# Logarithmic recovery from a broad trap distribution

Electrons held in traps under the gate of an AlGaO/Ga₂O₃ heterostructure field-effect transistor (FET) raise its threshold voltage, and the threshold recovers as the traps empty. This page derives the time law of that recovery for traps whose activation energies are spread over a range that is wide compared with the thermal energy $kT$. The central result is

$$-\frac{dn_t}{d\ln t}\simeq kT\,D(E^*),\qquad E^*=kT\,[\ln(\nu t)+\gamma].$$

Here $n_t$ is the number of trapped electrons per unit area, $D(E)$ is the initial density of filled traps per unit area and unit energy, $\nu$ is the prefactor of the emission rate, and $\gamma$ = 0.5772 is Euler's constant. The derivation supplies a bound on the error of this formula, and it shows that a flat $D$ makes the threshold voltage linear in the logarithm of time.

## 1. Premises and conventions

Boltzmann's constant is $k$, the temperature is $T$, the elementary charge is $q>0$ and the vacuum permittivity is $\varepsilon_0$. Time $t$ is counted from the end of the bias pulse that filled the traps. Each trap is labelled by its activation energy for emission, $E\ge 0$, and a trap with larger $E$ is called deeper. The derivative $d/d\ln t$ means $t\,d/dt$, so it does not depend on the unit of time.

**P1. Independent traps.** Each trap holds at most one electron, and its emission does not depend on the occupation of the others. Densities are mean values over many traps and are treated as continuous.

**P2. First-order emission with a common prefactor.** A filled trap emits with a probability per unit time

$$\frac{1}{\tau(E)}=\nu\,e^{-E/kT}. \tag{1}$$

The prefactor $\nu$ is the same for all traps. The temperature, the prefactor and each activation energy stay constant during the recovery.

**P3. No retrapping.** For $t>0$ no trap captures an electron, either from a band or from another trap. An emitted electron joins the channel, which is connected to the source.

**P4. Initial state.** At $t=0$ there are $D(E)\,dE$ filled traps per unit area with activation energies between $E$ and $E+dE$. Thus $D$ is the density of traps multiplied by the occupation that the pulse left behind. It is non-negative, bounded and integrable. We set $D=0$ for $E<0$, so that energy integrals can run over the whole real axis.

Two further premises, which convert trapped charge into threshold voltage, are stated in Section 8.

## 2. The trapped charge as a sum of exponentials

Let $p(E,t)$ be the probability that a trap which was filled at $t=0$ is still filled at time $t$. By P1 and P2 it loses its electron at the rate $1/\tau(E)$, and by P3 there is no gain term. Therefore

$$\frac{\partial p}{\partial t}=-\frac{p}{\tau(E)},\qquad p(E,0)=1.$$

Since $\tau$ is constant in time, the solution is $p=e^{-t/\tau(E)}$. Traps that were empty at $t=0$ stay empty by P3. Adding up the initially filled traps gives

$$n_t(t)=\int_{-\infty}^{\infty}D(E)\,e^{-t/\tau(E)}\,dE. \tag{2}$$

At a given time, define $E_0$ as the energy whose time constant equals $t$, and measure energies from it in units of $kT$:

$$E_0(t)=kT\ln(\nu t),\qquad u=\frac{E-E_0}{kT}. \tag{3}$$

Equation (1) then gives $t/\tau(E)=\nu t\,e^{-E/kT}=e^{-u}$, and the survival probability becomes a function of the single variable $u$:

$$p=G(u),\qquad G(u)=\exp\!\left(-e^{-u}\right). \tag{4}$$

The function $G$ rises monotonically from 0 on the shallow side ($u\to-\infty$) to 1 on the deep side ($u\to+\infty$). It describes an emptying front. Time enters through $E_0$ alone, so the front keeps its shape and moves to greater depth by $kT$ for each unit increase of $\ln t$. This step uses the common prefactor: a single $\nu$ gives a single $E_0$ for all traps.

## 3. The recovery rate as a weighted average

Define the recovery rate per unit of logarithmic time as $R(t)=-dn_t/d\ln t$. For one exponential,

$$-t\,\frac{\partial}{\partial t}\,e^{-t/\tau}=\frac{t}{\tau}\,e^{-t/\tau}=g(u),\qquad g(u)=\exp\!\left(-u-e^{-u}\right).$$

The function $xe^{-x}$ does not exceed $1/e$ for $x\ge0$, and $D$ is integrable by P4. The dominated convergence theorem therefore allows (2) to be differentiated under the integral sign. With $dE=kT\,du$ the result is

$$R(t)=kT\int_{-\infty}^{\infty}D(E_0+kT\,u)\,g(u)\,du. \tag{5}$$

No approximation beyond P1–P4 has entered (5).

Differentiating (4) shows that $g=dG/du$. The kernel $g$ is thus positive and has the integral $G(\infty)-G(-\infty)=1$, so $R/kT$ is a weighted average of $D$ around the front. Since $dg/du=(e^{-u}-1)\,g$, the weight is greatest at $u=0$. The kernel is asymmetric: it falls as $e^{-u}$ on the deep side and as the exponential of an exponential on the shallow side.

The weight that lies outside an energy interval $[E_a,E_b]$ follows from the same antiderivative. Write $\tau_a=\tau(E_a)$ and $\tau_b=\tau(E_b)$. The weight below $E_a$ is the value of $G$ at $E_a$, which is $e^{-t/\tau_a}$. The weight above $E_b$ is 1 minus the value of $G$ at $E_b$. Together they make

$$W(t)=e^{-t/\tau_a}+1-e^{-t/\tau_b}\;\le\;e^{-t/\tau_a}+\frac{t}{\tau_b}, \tag{6}$$

where the last step uses $1-e^{-x}\le x$.

## 4. Mean and variance of the kernel

Angle brackets denote an average with the weight $g$. To find the moments, consider $\langle e^{-su}\rangle$ and substitute $x=e^{-u}$. Then $g=xe^{-x}$ and $du=-dx/x$, and $x$ runs from $\infty$ to 0 as $u$ runs from $-\infty$ to $\infty$. For $s>-1$ this gives Euler's integral for the gamma function:

$$\langle e^{-su}\rangle=\int_0^\infty x^{s}e^{-x}\,dx=\Gamma(1+s). \tag{7}$$

The average is finite on an interval around $s=0$, so all moments exist and both sides can be expanded in $s$. The logarithm of the left side is

$$\ln\langle e^{-su}\rangle=-s\langle u\rangle+\frac{s^2}{2}\left(\langle u^2\rangle-\langle u\rangle^2\right)+O(s^3).$$

The logarithm of the right side has the known Taylor series, valid for $|s|<1$,

$$\ln\Gamma(1+s)=-\gamma s+\frac{\pi^2}{12}s^2+O(s^3). \tag{8}$$

Comparing the coefficients of $s$ and $s^2$ gives

$$\langle u\rangle=\gamma,\qquad \langle(u-\gamma)^2\rangle=\frac{\pi^2}{6}. \tag{9}$$

In energy terms, the kernel peaks at $E_0$, has its centre of mass deeper by $\gamma kT$, and has a standard deviation of $\pi kT/\sqrt6$, which is 1.28 times $kT$.

## 5. A slowly varying density

### Choice of the expansion point

Suppose first that $D$ is twice continuously differentiable on the whole axis, with $|D''|\le M$. Primes denote derivatives with respect to energy. Expand $D$ about a trial energy $E_c=E_0+c\,kT$, where the number $c$ is still free. Taylor's theorem with the Lagrange remainder gives

$$D(E_0+kTu)=D(E_c)+kT(u-c)\,D'(E_c)+\tfrac12(kT)^2(u-c)^2D''(\xi),$$

with $\xi$ between $E_c$ and $E_0+kTu$. Insert this in (5). By (9), $\langle u-c\rangle=\gamma-c$ and $\langle(u-c)^2\rangle=\pi^2/6+(\gamma-c)^2$. Since $g$ is positive, the average $\rho$ of the last term is bounded by putting $M$ in place of $|D''(\xi)|$:

$$\frac{R}{kT}=D(E_c)+(\gamma-c)\,kT\,D'(E_c)+\rho,\qquad |\rho|\le\frac{(kT)^2M}{2}\left[\frac{\pi^2}{6}+(\gamma-c)^2\right]. \tag{10}$$

The choice $c=\gamma$ removes the term in $D'$, and it also minimises the bound on $\rho$. Calling the corresponding energy $E^*$, we obtain the central result:

$$\boxed{-\frac{dn_t}{d\ln t}=kT\,[D(E^*)+\rho],\qquad E^*=kT\,[\ln(\nu t)+\gamma],\qquad |\rho|\le\frac{\pi^2}{12}(kT)^2M.} \tag{11}$$

This bound defines what "slowly varying" means. Introduce an energy scale $w$ by $M=D(E^*)/w^2$. The error, relative to the leading term $kT\,D(E^*)$, is then at most $(\pi^2/12)(kT/w)^2$, and the density is slowly varying when $w\gg kT$. Evaluating $D$ at $E_0$ instead corresponds to $c=0$ in (10) and leaves the first-order term $\gamma kT\,D'(E_0)$ unaccounted for.

### Densities with edges

A density may have steps, such as the one that P4 allows at $E=0$. Suppose that $D$ coincides on $[E_a,E_b]$ with a function $\tilde D$ that is twice continuously differentiable on the whole axis and obeys $|\tilde D''|\le M$. Suppose also that $|D-\tilde D|\le\Delta$ outside the interval.

Split the integrand of (5) using $D=\tilde D+(D-\tilde D)$. The Taylor argument applies to the first part. The second part vanishes inside the interval, so its average is at most $\Delta$ times the outside weight (6). For $E^*$ inside the interval, where $\tilde D(E^*)=D(E^*)$, it follows that

$$\left|\frac{R}{kT}-D(E^*)\right|\le\frac{\pi^2}{12}(kT)^2M+\Delta\,W(t). \tag{12}$$

By (6), the edge term is small compared with $\Delta$ when $\tau_a\ll t\ll\tau_b$. Smoothness is therefore needed in the energy range that the front is crossing, while features outside that range enter with the weight $W$.

### The charge that remains

Let $N(E)=\int_E^\infty D(E')\,dE'$ be the initial number of filled traps per unit area that are deeper than $E$, with $E'$ as the integration variable. Put $D=-dN/dE$ in (2) and integrate by parts. The boundary terms vanish, because $G\to0$ on the shallow side and $N\to0$ on the deep side. Since $dG/dE=g/kT$,

$$n_t(t)=\int_{-\infty}^{\infty}N(E_0+kTu)\,g(u)\,du.$$

This is the average in (5) with $N$ in place of $D$, and $N''=-D'$. If $D$ is continuously differentiable with $|D'|\le M_1$, the same Taylor argument gives

$$|n_t(t)-N(E^*)|\le\frac{\pi^2}{12}(kT)^2M_1. \tag{13}$$

To this accuracy $E^*$ is a demarcation energy: the remaining charge is what it would be if all traps shallower than $E^*$ had emptied and all deeper ones had kept their electrons. Because $dE^*/d\ln t=kT$, the demarcation energy sweeps through $kT\,D(E^*)$ filled traps per unit of $\ln t$, which is the leading term of (11).

## 6. A check in closed form: the exponential density

Take $D(E)=D_0e^{-E/w}$ for $E\ge0$, with constants $D_0$ and $w>0$, and put $a=kT/w$. In (5) substitute $x=e^{-u}=\nu t\,e^{-E/kT}$. Then $e^{-E/w}=(x/\nu t)^a$, and the range $E\ge0$ becomes $0<x\le\nu t$:

$$R=kT\,D_0\,(\nu t)^{-a}\int_0^{\nu t}x^ae^{-x}\,dx.$$

For $\nu t\to\infty$ the integral tends to $\Gamma(1+a)$, so the rate approaches a power law in time. The leading term of (11) is $kT\,D(E^*)=kT\,D_0(\nu t)^{-a}e^{-\gamma a}$, which has the same power. By (8), the ratio of the two tends to

$$\frac{R}{kT\,D(E^*)}\to\Gamma(1+a)\,e^{\gamma a}=1+\frac{\pi^2}{12}a^2+O(a^3). \tag{14}$$

There is no term of first order in $a$. Since $D''/D=1/w^2$ here, the second-order term equals $(\pi^2/12)(kT)^2D''/D$, with the coefficient found in (11). With $E_0$ in place of $E^*$ the ratio would be $\Gamma(1+a)=1-\gamma a+O(a^2)$, which has a first-order error.

## 7. The flat band

Now let $D=D_0$ for $E_a\le E\le E_b$ and $D=0$ elsewhere. The integral in (5) is $D_0$ times the weight of the kernel inside the band, so (6) gives

$$R(t)=kT\,D_0\,[1-W(t)]=kT\,D_0\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right). \tag{15}$$

For $\tau_a\ll t\ll\tau_b$ the rate has a plateau at $kT\,D_0$. This is the case $\tilde D=D_0$, $M=0$, $\Delta=D_0$ of (12), with the bound attained.

For the charge itself, substitute $x=t/\tau(E)$ in (2), so that $dE=-kT\,dx/x$. With the exponential integral $\mathrm E_1(x)=\int_x^\infty y^{-1}e^{-y}\,dy$,

$$n_t(t)=kT\,D_0\int_{t/\tau_b}^{t/\tau_a}\frac{e^{-x}}{x}\,dx=kT\,D_0\left[\mathrm E_1(t/\tau_b)-\mathrm E_1(t/\tau_a)\right]. \tag{16}$$

To bring out the logarithm, use the standard identity for $x>0$,

$$\mathrm E_1(x)=-\gamma-\ln x+\mathrm{Ein}(x),\qquad \mathrm{Ein}(x)=\int_0^x\frac{1-e^{-y}}{y}\,dy.$$

Equations (1) and (3) give $kT\ln(t/\tau_b)=E_0-E_b$. Hence $-kT\,[\gamma+\ln(t/\tau_b)]=E_b-E^*$, and (16) becomes

$$n_t(t)=D_0\,(E_b-E^*)+kT\,D_0\left[\mathrm{Ein}(t/\tau_b)-\mathrm E_1(t/\tau_a)\right]. \tag{17}$$

The first term is linear in $\ln t$, and for $E^*$ inside the band it equals $N(E^*)$. The constant $\gamma$ has appeared here without any expansion of $D$.

Both terms in the square bracket have simple bounds. The integrand of $\mathrm{Ein}$ lies between 0 and 1, so $0\le\mathrm{Ein}(x)\le x$. Replacing $1/y$ by $1/x$ in the definition of $\mathrm E_1$ gives $0<\mathrm E_1(x)\le e^{-x}/x$. The magnitude of the bracket is therefore at most $t/\tau_b+(\tau_a/t)\,e^{-t/\tau_a}$.

### The logarithmic window

Ask that the rate lie within a fraction $\eta$ of its plateau value, with $0<\eta<1$. By (15) this means $W\le\eta$, and by (6) it is sufficient that $e^{-t/\tau_a}$ and $t/\tau_b$ each be at most $\eta/2$. These two conditions give

$$t_{\rm lo}\le t\le t_{\rm hi},\qquad t_{\rm lo}=\tau_a\ln\frac2\eta,\qquad t_{\rm hi}=\frac{\eta}{2}\,\tau_b. \tag{18}$$

Since $\tau_b/\tau_a=e^{(E_b-E_a)/kT}$, the length of this window in decades is

$$\log_{10}\frac{t_{\rm hi}}{t_{\rm lo}}=\frac{E_b-E_a}{kT\ln10}-\log_{10}\!\left(\frac2\eta\ln\frac2\eta\right). \tag{19}$$

We call the band broad, at the tolerance $\eta$, when the right side is positive. Each further $kT\ln10$ of band width adds one decade to the window.

## 8. From trapped charge to threshold voltage

**P5. Planar stack.** The gate is a metal plane at $z=0$. The AlGaO barrier fills $0<z<d$ and has the relative permittivity $\varepsilon_b$. The Ga₂O₃ lies at $z>d$ and has the relative permittivity $\varepsilon_s$. Both permittivities are constant. The traps form a laterally uniform sheet at the interface $z=d$, and the channel is a plane at $z_c>d$. All other charges between gate and channel are fixed, and so is the work function of the gate.

**P6. Threshold criterion.** The threshold voltage $V_T$ is the gate voltage at which the channel has a fixed reference electron density. In that state the potential at the channel plane and the field on its gate side have fixed values, independent of $n_t$. Reading $V_T$ does not change the occupation of the traps.

Compare two states at threshold, one with $n_t$ trapped electrons per unit area and one with the traps empty. Poisson's equation is linear, so the difference $\delta\phi$ of their potentials is produced by the difference of their charges. Between gate and channel, that difference is the sheet charge $-qn_t$ at $z=d$. Let $\delta F=-d(\delta\phi)/dz$ be the corresponding field along $z$.

By P6, both $\delta\phi$ and $\delta F$ vanish at the channel plane. There is no difference in charge between the interface and the channel, so both vanish throughout $d<z<z_c$. Gauss's law at the trap sheet reads

$$\varepsilon_s\varepsilon_0\,\delta F(d^+)-\varepsilon_b\varepsilon_0\,\delta F(d^-)=-qn_t.$$

With $\delta F(d^+)=0$, the field difference in the barrier is uniform and equal to $qn_t/(\varepsilon_b\varepsilon_0)$. Integrating from the interface back to the gate gives $\delta\phi(0)=qn_td/(\varepsilon_b\varepsilon_0)$. This is the threshold shift relative to the device with empty traps:

$$\Delta V_T(t)=\frac{q\,n_t(t)}{C_b},\qquad C_b=\frac{\varepsilon_b\varepsilon_0}{d}. \tag{20}$$

The shift is positive, and the permittivity of the Ga₂O₃ has dropped out of it.

Define the recovery slope $S(t)$ as the fall of the threshold per decade of time. Since $d/d\log_{10}t=\ln10\;d/d\ln t$, equations (20) and (11) give

$$S(t)=-\frac{d\,\Delta V_T}{d\log_{10}t}=\frac{q\ln10}{C_b}\,R(t)\simeq\frac{q\,kT\ln10}{C_b}\,D(E^*). \tag{21}$$

A recovery curve thus maps out the filled-trap density: the slope at time $t$ gives $D$ at the energy $E^*(t)$, with the error bounded by (11) or (12). If the value used for $\nu$ is too large by a factor $\lambda$, the inferred energies are all too large by $kT\ln\lambda$, while the inferred values of $D$ are unchanged.

For the flat band, the first term of (17) gives the logarithmic law

$$\boxed{\Delta V_T(t)\simeq\frac{qD_0}{C_b}\,(E_b-E^*)=S_0\log_{10}\frac{t_z}{t},\qquad S_0=\frac{qD_0\,kT\ln10}{C_b},\qquad t_z=\tau_b\,e^{-\gamma}.} \tag{22}$$

The second form follows from $E_b-E^*=kT\,[\ln(\tau_b/t)-\gamma]$. On a logarithmic time axis the threshold falls along a straight line, which extrapolates to zero shift at $t_z$. The slope $S_0$ is independent of $\nu$, and at fixed $D_0$ and $C_b$ it is proportional to $T$. Equation (22) rests on P1–P6 and on the flat band, and its slope holds to the fraction $\eta$ within the window (18).

## 9. Numerical illustration: an AlGaO/Ga₂O₃ FET at 250 K

Consider a model transistor that obeys P1–P6 and recovers at 250 K. All parameters in the table are assumed round values, so the results belong to the model and are not properties of either material.

| Assumed parameter | Value |
|---|---|
| Barrier thickness $d$ | 20 nm |
| Barrier relative permittivity $\varepsilon_b$ | 10 |
| Emission prefactor $\nu$ | 10¹² s⁻¹ |
| Shallow band edge $E_a$ | 0.3 eV |
| Deep band edge $E_b$ | 0.8 eV |
| Filled-trap density $D_0$ | 2 × 10¹² cm⁻² eV⁻¹ |

**Scales.** The thermal energy is 21.5 meV. The demarcation energy lies 12.4 meV deeper than $E_0$ and advances by 49.6 meV per decade. By (1), the band edges have the time constants $\tau_a$ = 1.12 × 10⁻⁶ s and $\tau_b$ = 1.34 × 10⁴ s.

**Threshold shift.** The band initially holds $n_t(0)=D_0(E_b-E_a)$ = 1.00 × 10¹² electrons per cm². With $C_b$ = 443 nF/cm², equation (20) gives an initial shift of 362 mV. Equation (22) gives a slope of $S_0$ = 35.9 mV per decade and an intercept of $t_z$ = 7530 s.

**Window.** For a chosen tolerance of $\eta$ = 0.01, the window (18) runs from 5.9 × 10⁻⁶ s to 67 s, which by (19) is 7.1 decades.

The next table compares the full shift, from (16) and (20), with the logarithmic law (22). The last column is the full slope, from (15) and the definition in (21).

| $t$ (s) | $E^*$ (eV) | Full shift (mV) | Logarithmic law (mV) | Full slope (mV per decade) |
|---|---|---|---|---|
| 10⁻⁶ | 0.310 | 350.5 | 354.6 | 21.2 |
| 10⁻⁵ | 0.360 | 318.7 | 318.7 | 35.9 |
| 10⁻³ | 0.459 | 246.9 | 246.9 | 35.9 |
| 0.1 | 0.558 | 175.1 | 175.1 | 35.9 |
| 10 | 0.657 | 103.3 | 103.3 | 35.9 |
| 10⁴ | 0.806 | 5.3 | -4.4 | 17.0 |

The four middle rows lie inside the window, and in them the logarithmic law differs from the full shift by at most 0.012 mV. In the first row, part of the kernel lies below the shallow edge, so the slope is smaller than $S_0$. In the last row $E^*$ has passed the deep edge: the straight line has crossed zero, while the full shift is still positive.

Time $t$ runs along a logarithmic axis in the figure, which compares the full shift with the logarithmic law (22) for the flat band from 0.3 to 0.8 eV at 250 K. Between the marked limits $t_{\rm lo}$ and $t_{\rm hi}$ of the window, the two curves are indistinguishable and fall by 35.9 mV per decade. The full shift levels off at its initial value of 362 mV for $t\ll\tau_a$ and at zero for $t\gg\tau_b$, while the straight line runs past both limits.

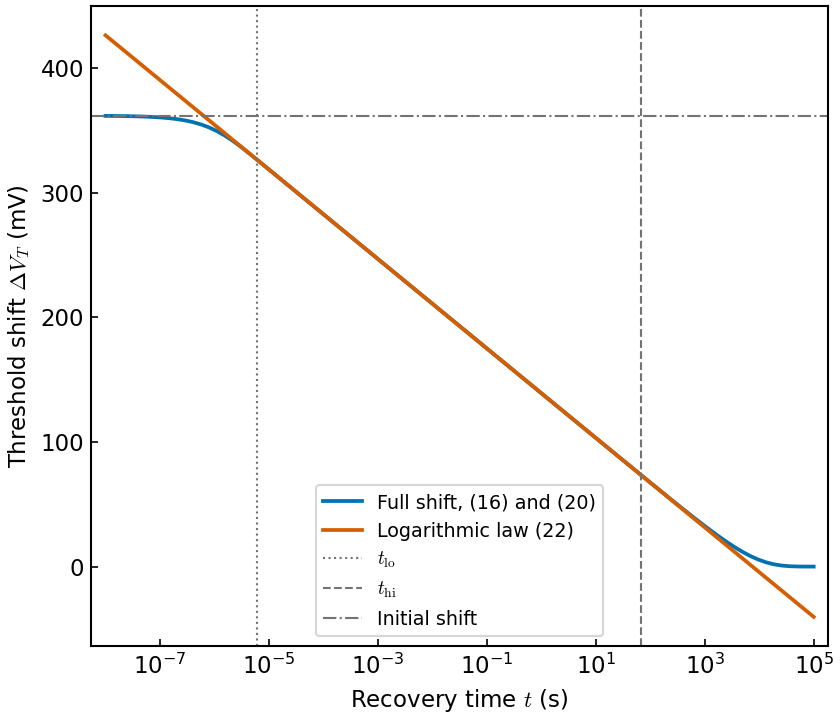

**The same charge with a curved density.** To test the curvature bound in this device, replace the flat band by $D=D_m\exp[-(E-E_m)^2/2\sigma^2]$ for $E\ge0$, with an assumed centre $E_m$ = 0.55 eV and an assumed width $\sigma$ = 0.1 eV. Choose $D_m$ = 3.99 × 10¹² cm⁻² eV⁻¹, so that the uncut Gaussian has the same area as the flat band. Take the uncut Gaussian as $\tilde D$ and the interval as $E\ge0$. The curvature is greatest in magnitude at the peak, so (12) applies with $M=D_m/\sigma^2$, $\Delta=D_m$ and $W=e^{-\nu t}$.

The demarcation energy reaches the peak at $t$ = 0.0687 s. The leading term of (21) then gives 71.6 mV per decade, and numerical integration of (5) gives 69.1 mV per decade. The integral lies below the leading term by 3.5 %, within the bound of 3.8 % from (12).

On the deep flank, $E^*$ reaches $E_m+\sigma$ at $t$ = 7.12 s, and numerical integration gives 43.6 mV per decade. Evaluating $D$ at $E^*$ gives 43.4 mV per decade, whereas evaluating it at $E_0$ gives 48.8 mV per decade. At this time the offset $\gamma kT$ reduces the error of the predicted recovery slope from 12 % to 0.47 %.